\section*{The $cB\Omega$ model for defect formation parameters}

The $cB\Omega$ model sets the Gibbs energy of forming a point defect proportional to the bulk modulus times the volume per formula unit of the perfect crystal. With a constant factor $c$, one formation parameter and bulk data then fix all the others. This page derives the formation entropy, enthalpy and volume in two ways. The example is the Schottky pair in a model rock-salt oxide MO, such as could form the barrier layer of a memory cell, treated here as a bulk crystal under hydrostatic pressure.

\subsection*{Conventions and result}

A Schottky pair is one cation vacancy plus one anion vacancy. The two removed ions are placed at the surface, so the number $N$ of formula units stays fixed. The crystal holds $n$ pairs, with $1\ll n\ll N$, and the vacancies do not interact. Its Gibbs energy is
\begin{equation}
G(T,P,n)=G_0(T,P)+n\,g(T,P)-T S_c(n),
\label{eq:G}
\end{equation}
where $G_0$ belongs to the perfect crystal and $S_c$ is the configurational entropy. The formation parameters $g$, $s$, $h$ and $v$ are counted per pair at constant $T$ and $P$, without the configurational part.

The perfect crystal has volume $\Omega(T,P)$ per formula unit and the bulk properties
\begin{equation}
B=-\Omega\left(\frac{\partial P}{\partial\Omega}\right)_T,\qquad
\alpha=\frac{1}{\Omega}\left(\frac{\partial\Omega}{\partial T}\right)_P,\qquad
B'=\left(\frac{\partial B}{\partial P}\right)_T,\qquad
B_T=\left(\frac{\partial B}{\partial T}\right)_P .
\label{eq:bulk}
\end{equation}
Thus $B$ is the isothermal bulk modulus and $\alpha$ the volume expansivity, which for a cubic crystal is three times the linear one.

The hypothesis of the model is
\begin{equation}
g(T,P)=c\,B(T,P)\,\Omega(T,P),\qquad c>0\ \text{independent of}\ T\ \text{and}\ P.
\label{eq:model}
\end{equation}
The result to be derived is
\begin{equation}
\begin{aligned}
s&=-c\,\Omega\,(\alpha B+B_T),\\
h&=c\,\Omega\,(B-T\alpha B-TB_T),\\
v&=c\,\Omega\,(B'-1).
\end{aligned}
\label{eq:result}
\end{equation}
The factor $c\,\Omega$ cancels from the ratios
\begin{equation}
\frac{s}{h}=-\frac{\alpha B+B_T}{B-T\alpha B-TB_T},\qquad
\frac{v}{g}=\frac{B'-1}{B},
\label{eq:ratios}
\end{equation}
the first of which requires $h\neq0$. Neither ratio contains a defect parameter: the first contains bulk data and the temperature, the second bulk data only.

\subsection*{Derivation 1: differentiating the Gibbs energy}

The entropy and volume of the crystal are $S=-(\partial G/\partial T)_{P,n}$ and $V=(\partial G/\partial P)_{T,n}$. Applied to Eq.~\eqref{eq:G}, with the configurational part set aside, they give per pair
\begin{equation}
s=-\left(\frac{\partial g}{\partial T}\right)_P,\qquad
v=\left(\frac{\partial g}{\partial P}\right)_T,\qquad
h=g+Ts .
\label{eq:defs}
\end{equation}

\textbf{Entropy.} The product rule at constant pressure gives
\begin{equation}
\left(\frac{\partial g}{\partial T}\right)_P
=c\left[B\left(\frac{\partial\Omega}{\partial T}\right)_P+\Omega B_T\right]
=c\,\Omega\,(\alpha B+B_T).
\end{equation}
The negative of this is $s$ in Eq.~\eqref{eq:result}.

\textbf{Enthalpy.} Adding $Ts$ to $g$ gives
\begin{equation}
h=c\,B\,\Omega-T c\,\Omega\,(\alpha B+B_T)
=c\,\Omega\,(B-T\alpha B-TB_T).
\end{equation}

\textbf{Volume.} The definition of $B$ means $(\partial\Omega/\partial P)_T=-\Omega/B$. Hence
\begin{equation}
v=c\left[\Omega B'+B\left(-\frac{\Omega}{B}\right)\right]=c\,\Omega\,(B'-1).
\end{equation}
The $-1$ is the compression of $\Omega$ itself. This completes the first derivation.

\subsection*{Derivation 2: a defect made at fixed volume, then relaxed}

This route starts from the Helmholtz energy. It makes the defects at fixed volume and then lets the crystal expand or contract until its pressure is $P$ again.

\textbf{Helmholtz energy.} Let $\omega=V/N$ be the volume per formula unit of the crystal with defects. To first order in $n$,
\begin{equation}
F=N\varphi(T,\omega)+n f(T,\omega)-T S_c(n),
\label{eq:F}
\end{equation}
where $\varphi$ is the Helmholtz energy per formula unit of the perfect crystal and $f$ is the formation energy of a pair at fixed volume. The perfect crystal has the pressure $P_0(T,\omega)=-(\partial\varphi/\partial\omega)_T$.

\textbf{Relaxation.} Write the relaxed volume as $V=N\Omega+nv$, that is $\omega=\Omega+xv$ with $x=n/N$. Since $P_0(T,\Omega)=P$, the condition $P=-(\partial F/\partial V)_{T,n}$ becomes, to first order in $x$,
\begin{equation}
P=P-\frac{B}{\Omega}\,x v-x\left(\frac{\partial f}{\partial\omega}\right)_T
\quad\Longrightarrow\quad
v=-\frac{\Omega}{B}\left(\frac{\partial f}{\partial\omega}\right)_T .
\label{eq:vrelax}
\end{equation}
Derivatives of $f$ are taken at $\omega=\Omega$.

\textbf{Link to the model.} The sum $\varphi+P\omega$ is stationary at $\omega=\Omega$, so the relaxation changes it in second order in $x$. To first order, therefore, $G=G_0+nf(T,\Omega)-TS_c$, and $g(T,P)=f(T,\Omega(T,P))$. Let $K(T,\omega)$ be the same bulk modulus as $B$, written as a function of temperature and volume. Hypothesis \eqref{eq:model} then reads
\begin{equation}
f(T,\omega)=c\,\omega\,K(T,\omega).
\label{eq:f}
\end{equation}

\textbf{Bulk derivatives at fixed volume.} The definitions in Eq.~\eqref{eq:bulk} give $(\partial P_0/\partial\omega)_T=-B/\Omega$ and
\begin{equation}
\left(\frac{\partial P_0}{\partial T}\right)_\omega
=-\left(\frac{\partial P_0}{\partial\omega}\right)_T\left(\frac{\partial\Omega}{\partial T}\right)_P=\alpha B .
\end{equation}
The chain rule for $K(T,\omega)=B(T,P_0(T,\omega))$ then yields
\begin{equation}
\left(\frac{\partial K}{\partial\omega}\right)_T=-\frac{B B'}{\Omega},\qquad
\left(\frac{\partial K}{\partial T}\right)_\omega=B_T+\alpha B B' .
\label{eq:K}
\end{equation}

\textbf{Volume.} From Eqs.~\eqref{eq:f} and \eqref{eq:K}, $(\partial f/\partial\omega)_T=c\,(B-BB')$. Equation~\eqref{eq:vrelax} turns this into $v=c\,\Omega\,(B'-1)$.

\textbf{Entropy.} Equation~\eqref{eq:F} gives $S=N\sigma(T,\omega)-n(\partial f/\partial T)_\omega+S_c$ with $\sigma=-(\partial\varphi/\partial T)_\omega$. The Maxwell relation $(\partial\sigma/\partial\omega)_T=(\partial P_0/\partial T)_\omega=\alpha B$ supplies the entropy gained by the host when it relaxes by $v$ per pair:
\begin{equation}
\begin{aligned}
s&=-\left(\frac{\partial f}{\partial T}\right)_\omega+\alpha B v\\
&=-c\,\Omega\,(B_T+\alpha BB')+c\,\Omega\,\alpha B\,(B'-1)\\
&=-c\,\Omega\,(\alpha B+B_T).
\end{aligned}
\label{eq:s2}
\end{equation}
The terms with $B'$ cancel.

\textbf{Enthalpy.} The energy $U=F+TS$ contains $f-T(\partial f/\partial T)_\omega$ per pair at fixed volume. Relaxation adds $v\,(T\alpha B-P)$, because $\varphi+T\sigma$ has the volume derivative $T\alpha B-P$. The work term $Pv$ of the enthalpy cancels the $-Pv$, so
\begin{equation}
\begin{aligned}
h&=f-T\left(\frac{\partial f}{\partial T}\right)_\omega+T\alpha B v\\
&=c\,\Omega\left[B-T(B_T+\alpha BB')+T\alpha B(B'-1)\right]\\
&=c\,\Omega\,(B-T\alpha B-TB_T).
\end{aligned}
\end{equation}
All three parts of Eq.~\eqref{eq:result} are recovered.

\subsection*{What each route assumes}

\textbf{Both routes} take Eq.~\eqref{eq:model} as a hypothesis; neither proves it. Both need dilute, non-interacting defects, hydrostatic pressure, and bulk data taken at the temperature and pressure of interest.

\textbf{Derivation 1} assumes that $B$ and $\Omega$ are differentiable functions of $T$ and $P$. It needs no statement about how the crystal relaxes around a defect.

\textbf{Derivation 2} assumes in addition that the defect part of the Helmholtz energy is $n f(T,\omega)$, that the crystal reaches mechanical equilibrium, and that $B>0$, so that pressure and volume determine each other at given temperature. In return it separates what happens at fixed volume from what the relaxation adds.

\textbf{The constancy of $c$} enters both. If $c$ varied, the product rule would add $-B\Omega\,(\partial c/\partial T)_P$ to $s$ and $B\Omega\,(\partial c/\partial P)_T$ to $v$. The second ratio would become
\begin{equation}
\frac{v}{g}=\frac{B'-1}{B}+\frac{1}{c}\left(\frac{\partial c}{\partial P}\right)_T ,
\end{equation}
and bulk data alone would no longer fix it.

\subsection*{Worked example: a model rock-salt oxide}

All material parameters here are assumed and describe a model oxide at $T=1000$~K and zero pressure: cubic lattice constant $4.2$~\AA, $B=160$~GPa, $B'=4$, $B_T=-0.02$~GPa/K and $\alpha T=0.04$. The assumed formation enthalpy is $h=6$~eV per pair. The cubic cell holds four formula units, so $\Omega$ is a quarter of its volume, $18.5$~\AA$^3$.

The enthalpy formula fixes the constant,
\begin{equation}
c=\frac{h}{\Omega\,(B-T\alpha B-TB_T)}=0.299,
\end{equation}
and the other parameters follow:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value for the model oxide\\
\hline
$g=cB\Omega$ & $5.53$ eV\\
$s/k_B$ & $5.45$\\
$v$ & $16.6$ \AA$^3$\\
$v/\Omega$ & $0.897$\\
$Ts/h$ & $0.0783$\\
$v/g$ & $0.0187$ GPa$^{-1}$\\
\hline
\end{tabular}
\end{center}

The last two rows can be computed from Eq.~\eqref{eq:ratios} without knowing $h$ or $c$.

\textbf{Which temperature derivative?} The entropy at fixed volume, $-(\partial f/\partial T)_\omega$, follows from Eq.~\eqref{eq:s2} as $s-\alpha Bv$. Here its size is $2.25\,k_B$ and its sign is negative, although $s$ is positive. Using $(\partial B/\partial T)$ at constant volume in place of $B_T$ would therefore give a wrong entropy.

For which softening rates $-B_T$ do the formation entropies at constant pressure and at fixed volume have opposite signs? The figure shows both in units of $k_B$, with $T=1000$ K, $B=160$ GPa, $B'=4$, $\alpha T=0.04$ and $h=6$ eV held fixed, so that $c$ is recalculated at each point. The signs are opposite between the two zero crossings, at $-B_T=\alpha B=0.0064$ GPa/K and $-B_T=\alpha BB'=0.0256$ GPa/K, and the model oxide lies in this interval.

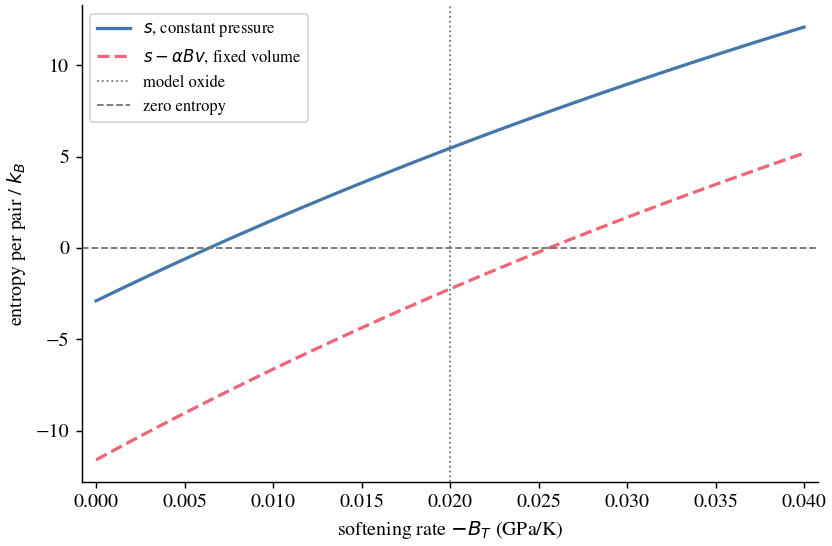

\textbf{Effect on the concentration.} Each sublattice has $N+n$ sites, and for $1\ll n\ll N$ Stirling's formula gives $S_c=2k_B n\,[1+\ln(N/n)]$. Setting $(\partial G/\partial n)_{T,P}=0$ yields
\begin{equation}
\frac{n}{N}=\exp\left(-\frac{g}{2k_BT}\right),\qquad
\left(\frac{\partial\ln(n/N)}{\partial P}\right)_T=-\frac{v}{2k_BT}.
\end{equation}
For the model oxide $g/(2k_BT)=32.1$, and the logarithm of the vacancy fraction falls with pressure at a rate of $0.602$~GPa$^{-1}$. Since $g>0$, the sign of this effect is set by the bulk crystal: pressure suppresses the vacancies when $B'>1$.